Monte Carlo versus grid quadrature in 3N dimensions

1. The integral and the premises

An expectation value for N electrons in a simulation cell is an integral over all their positions. Write each position in fractional coordinates of the three cell vectors, so that each coordinate runs from 0 to 1, and hold the spin labels fixed. A configuration is then a point x = (x₁, …, x_d) of the unit cube in d = 3N dimensions. With the constant Jacobian absorbed into the real integrand f, the quantity to be computed is

I = ∫ f(x) dx.   (1)

An integral without limits extends over the whole cube. The cost of a method is the number M of points at which it evaluates f. Convergence rates refer to the limit M → ∞ at fixed N and at a fixed order k of the grid rule, defined in Section 2. We use three premises.

(a) For the grid, f and its partial derivatives up to order k are continuous on the closed cube. The k-th derivative along axis j is written ∂ⱼᵏf, and B is the largest value of |∂ⱼᵏf| over the cube and over all axes.

(b) For Monte Carlo, the points are drawn independently from a normalized probability density P(x) that is positive wherever f is nonzero.

(c) For Monte Carlo, the integral of f²/P over the region where P > 0 is finite.

2. A rule of order k on one axis

Divide the interval from 0 to 1 into m panels of width h = 1/m, and place the p-point Gauss–Legendre rule on each panel. The axis then carries n = pm nodes, and the rule applied to a function g is

Qg = h Σᵢ Σ_q w_q g((i − 1/2 + t_q/2)h),   (2)

with i = 1, …, m and q = 1, …, p. The t_q are the zeros of the Legendre polynomial of degree p. The weights w_q are positive, equal for t_q and −t_q, and normalized here to sum to 1. The first three rules are:

p = 1 (midpoint rule): t = 0 with w = 1.
p = 2: t = ±1/√3, each with w = 1/2.
p = 3: t = 0 with w = 4/9, and t = ±√(3/5), each with w = 5/18.

To find the error of the midpoint rule, expand g about the panel centre c by Taylor's theorem:

g(x) = g(c) + g′(c)(x − c) + (1/2) g″(η)(x − c)²,

where η lies between c and x. Integrate over the panel. The constant term gives h g(c), which is the value of the rule, and the linear term gives zero by symmetry. Since (x − c)² does not change sign and integrates to h³/12, the mean value theorem turns the last term into h³ g″(ξ)/24 for some point ξ in the panel.

The Gauss remainder theorem extends this to any p. If g has a continuous derivative of order k = 2p, the integral over one panel minus the value of the rule is

c_p h^(k+1) g⁽ᵏ⁾(ξ),   with c_p = (p!)⁴ / [(2p + 1)((2p)!)³].   (3)

Add the m panels and substitute h = p/n:

∫₀¹ g dx − Qg = C n^(−k) × (1/m) Σᵢ g⁽ᵏ⁾(ξᵢ),   with C = pᵏ c_p.   (4)

The power n^(−k) is what we mean by a rule of order k. The constant is C = 1/24 for k = 2, C = 1/270 for k = 4 and C = 3.62 × 10⁻⁴ for k = 6. The last factor in (4) is an average of values of g⁽ᵏ⁾, so its magnitude is at most the maximum of |g⁽ᵏ⁾|. It is also a Riemann sum, so it tends to the integral of g⁽ᵏ⁾ as m grows.

3. The product rule in d dimensions

The product rule applies (2) along each axis in turn. Every combination of nodes is a grid point, so

M = nᵈ,   or equivalently   n = M^(1/d).

Let Jⱼ denote integration over xⱼ, and let Qⱼ denote the rule (2) applied to xⱼ. Then I = J₁⋯J_d f, and the grid value is I_grid = Q₁⋯Q_d f. Replacing the integrations by rules one axis at a time gives

I − I_grid = Σⱼ Q₁⋯Qⱼ₋₁ (Jⱼ − Qⱼ) Jⱼ₊₁⋯J_d f,   (5)

with j = 1, …, d. To verify (5), multiply out the bracket: the negative part of term j cancels the positive part of term j + 1, leaving the positive part of the first term and the negative part of the last.

Operations on different axes commute, so in term j we may apply Jⱼ − Qⱼ first. By (4) and premise (a), the result has magnitude at most C B n^(−k), whatever the other coordinates are. Each remaining J or Q is an average with positive weights that sum to 1, and such an average cannot increase the maximum magnitude. Adding the d terms gives

|I − I_grid| ≤ d C B n^(−k) = d C B M^(−k/d).   (6)

The bound is attained by f = Σⱼ xⱼᵏ, for which every derivative ∂ⱼᵏf equals the constant k!.

To compare two methods we need the leading error itself as well as a bound. Multiply (5) by nᵏ and let n grow. The derivative ∂ⱼᵏf is uniformly continuous on the closed cube, so by (4) the quantity nᵏ(Jⱼ − Qⱼ)f tends to C Jⱼ ∂ⱼᵏf, uniformly in the other coordinates. Each remaining rule tends to the corresponding integral. The grid error ε_grid = |I − I_grid| therefore satisfies nᵏ ε_grid → A, where

A = C |Σⱼ ∫ ∂ⱼᵏf dx|.

We add a fourth premise.

(d) The coefficient A is nonzero.

By the fundamental theorem of calculus, each integral in A is the difference of the derivative of order k − 1 between two opposite faces of the cube, averaged over the face. Premise (d) thus excludes integrands for which these derivatives match on all pairs of opposite faces. Under premises (a) and (d),

ε_grid ≈ A M^(−k/d) = A M^(−k/(3N)),   (7)

where ≈ means that the ratio of the two sides tends to 1. The dimension enters the exponent because the error is set by the nodes per axis, n, while the cost is nᵈ.

4. The Monte Carlo mean

Define Y(x) = f(x)/P(x). Draw M configurations from P, call the resulting values Y₁, …, Y_M, and form their mean:

I_MC = (1/M) Σₐ Yₐ,   with a = 1, …, M.   (8)

Angle brackets denote the expectation over the random draws. For one draw,

⟨Y⟩ = ∫ P (f/P) dx = I.

By linearity ⟨I_MC⟩ = I, so the estimate is unbiased at every M. The variance of one draw is

σ² = ⟨(Y − I)²⟩ = ∫ (f²/P) dx − I²,   (9)

which is finite by premise (c). Subtract I from (8), square, and take the expectation:

⟨(I_MC − I)²⟩ = (1/M²) Σₐ Σ_b ⟨(Yₐ − I)(Y_b − I)⟩.

For a ≠ b, independence factors the expectation into ⟨Yₐ − I⟩⟨Y_b − I⟩, which is zero. Each of the M terms with a = b equals σ². The double sum is therefore Mσ², and the root-mean-square error is

ε_MC = σ/√M.   (10)

No step in this argument used the dimension or a derivative of f. Equation (10) therefore holds for every d and every M, and it covers integrands with cusps or singularities as long as premises (b) and (c) are met.

The central limit theorem supplies the distribution of the error. For independent, identically distributed draws with 0 < σ < ∞, the variable (I_MC − I)√M/σ tends in distribution to a standard normal variable. The probability that |I_MC − I| is below zσ/√M therefore tends to erf(z/√2). For z = 2 this is 95.4 percent.

Independence can be relaxed. Suppose the points form a stationary Markov chain with density P, and let ρ_ℓ be the correlation coefficient of two values of Y that lie ℓ steps apart. The double sum contains 2(M − ℓ) terms at separation ℓ, each equal to σ²ρ_ℓ, so

⟨(I_MC − I)²⟩ = (σ²/M) [1 + 2 Σ (1 − ℓ/M) ρ_ℓ],   (11)

with ℓ = 1, …, M − 1. If the sum of |ρ_ℓ| over all ℓ converges, the bracket tends to τ = 1 + 2 Σ ρ_ℓ, now summed over all ℓ ≥ 1. For τ > 0 the error at large M is σ√(τ/M). Such correlation multiplies the required number of points by τ and leaves the exponent −1/2 unchanged.

5. How σ depends on the problem

The exponent in (10) is independent of d, but σ depends on f and P, and through them on d. Two cases follow directly from (9).

First, let the coordinates be independent and identically distributed under P, and let Y = Σⱼ u(xⱼ), where each term has variance σ₁². The cross terms vanish as in the derivation of (10), so

σ² = d σ₁².   (12)

The number of points needed for a fixed absolute error then grows in proportion to N.

Second, let f = Πⱼ φ(xⱼ), with φ positive, continuous, nonconstant and of unit integral, and sample uniformly, P = 1. Equation (9) gives

σ² = (∫₀¹ φ² dx)ᵈ − 1.

Because ∫₀¹ φ² dx = 1 + ∫₀¹ (φ − 1)² dx exceeds 1, this variance grows exponentially with d. For the same integrand, the choice P = f gives Y = 1 and σ = 0. The choice of P, called importance sampling, thus controls the prefactor in (10).

In variational Monte Carlo, take a real trial function Ψ normalized on the cube and a Hamiltonian H. The energy is (1) with f = Ψ HΨ. Choosing P = Ψ² makes Y = (HΨ)/Ψ, the local energy, and σ is its standard deviation. If Ψ is an eigenfunction of H, the local energy is constant and σ = 0.

6. Comparing the two methods

Take premises (a) to (d) with σ > 0. Dividing (10) by (7) gives

ε_MC/ε_grid ≈ (σ/A) M^(k/d − 1/2) = (σ/A) M^((2k − 3N)/(6N)).   (13)

The sign of the exponent separates three cases. For 3N < 2k the ratio grows without limit, and the grid converges faster. For 3N = 2k the ratio tends to σ/A, and the rates are equal. The ratio tends to zero, so that Monte Carlo converges faster, when

3N > 2k.   (14)

In this last case the Monte Carlo error is the smaller one for all sufficiently large M, whatever the values of σ and A. Condition (14) is met from N = 2 upward for k = 2, from N = 3 for k = 4, and from N = 5 for k = 6.

Solving (7) and (10) for the cost of reaching a target error ε, in the limit of small ε, gives

M_grid ≈ (A/ε)^(3N/k),   M_MC ≈ (σ/ε)².   (15)

Halving the error multiplies the Monte Carlo cost by 4 and the grid cost by 2^(3N/k).

7. Illustration: a silicon cell with 64 atoms

The cell holds N = 256 valence electrons, so d = 768. By (14), Monte Carlo converges faster than a product rule of any order below 384. Set the target error at 1 meV per atom, which is ε = 64 meV for the cell.

For the integrand take a model system in which the electrons are independent and uniformly distributed, P = 1, with the potential energy

f(x) = v₀ Σⱼ sin(πxⱼ)   (16)

and an assumed amplitude v₀ = 1 eV. The silicon cell supplies the counts of atoms and electrons; the energies and point counts below belong to the model.

On the unit interval, sin(πx) has mean 2/π and mean square 1/2. Hence I = 2dv₀/π = 489 eV, and (12) gives

σ = v₀ √(d(1/2 − 4/π²)) = 8.53 eV.

By (10), the target is reached with M = 17760 independent points, or log₁₀ M = 4.25. A Markov chain with an assumed τ = 10 needs about 1.8 × 10⁵ points.

For the grid, ∂ⱼᵏf = (−1)ᵖ πᵏ v₀ sin(πxⱼ). Premises (a) and (d) therefore hold, with A = 2C d v₀ π^(k−1). The grid error can also be found in closed form at finite m. Put θ = π/(2m), so that the nodes of (2) have πx = (2i − 1)θ + t_qθ. In the addition formula for the sine, the terms containing sin(t_qθ) cancel between t_q and −t_q. The remaining sum over panels follows from

2 sin θ sin((2i − 1)θ) = cos((2i − 2)θ) − cos(2iθ).

Summed over i, the right side telescopes to cos 0 − cos π = 2, so Σᵢ sin((2i − 1)θ) = 1/sin θ. All d terms of (16) contribute the same error, which gives

ε_grid = d v₀ |[Σ_q w_q cos(t_qθ)]/(m sin θ) − 2/π|.   (17)

In each row of the table, (17) meets the target with m panels per axis and misses it with m − 1.

k     k/d        A (eV)     m      n      ε_grid (meV)     log₁₀ M
2     0.00260     201     57     57     61.9     1349
4     0.00521     176     4     8     43.9     694
6     0.00781     170     2     6     3.97     598

Raising the order lowers the cost from row to row, but any product rule with two or more nodes per axis has M ≥ 2ᵈ, that is, log₁₀ M ≥ 231. For this model, Monte Carlo reaches a root-mean-square error of 1 meV per atom with 17760 independent points, fewer than any such grid contains.

Solving (10) and (17) for the cost of reaching the target can be repeated for smaller cells, and the figure shows the resulting log₁₀ M against N, both on logarithmic axes, for the model (16) with v₀ = 1 eV, 4 electrons per atom and a target of 1 meV per atom. The grid error and the target both grow in proportion to N, so each rule keeps the n of the table and its cost M = nᵈ rises exponentially, whereas σ grows only as √N and the Monte Carlo cost falls as 1/N. At this target all three grids are cheaper than Monte Carlo for one electron, but from N = 3 upward Monte Carlo needs the fewest points.

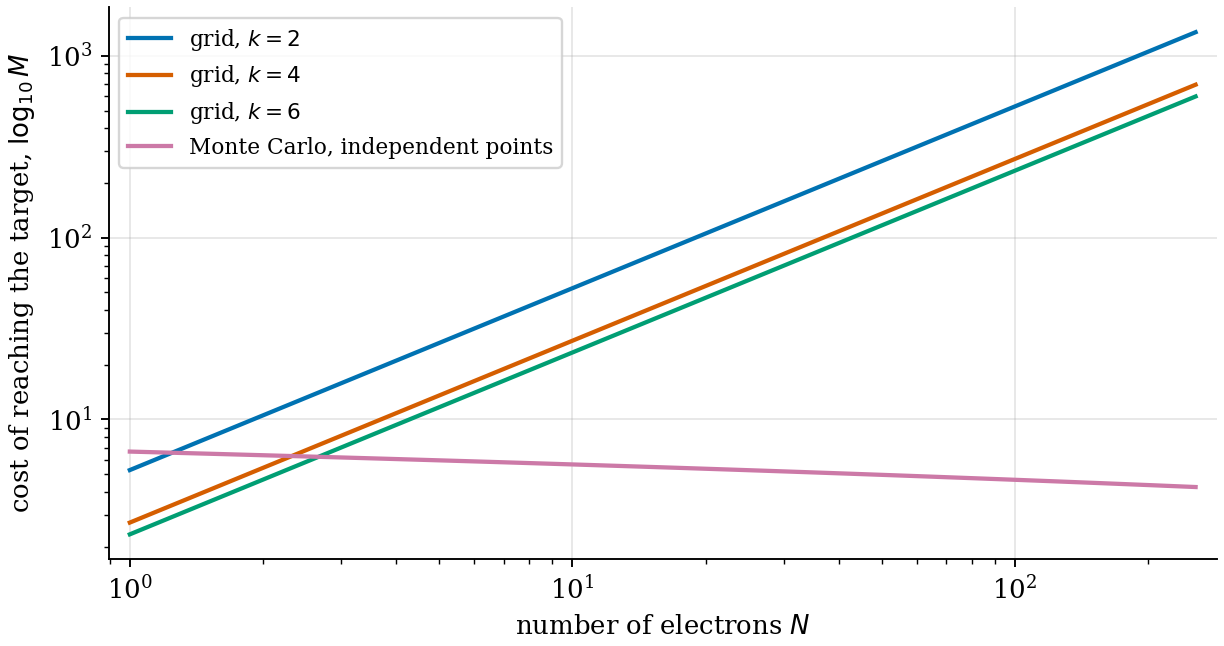

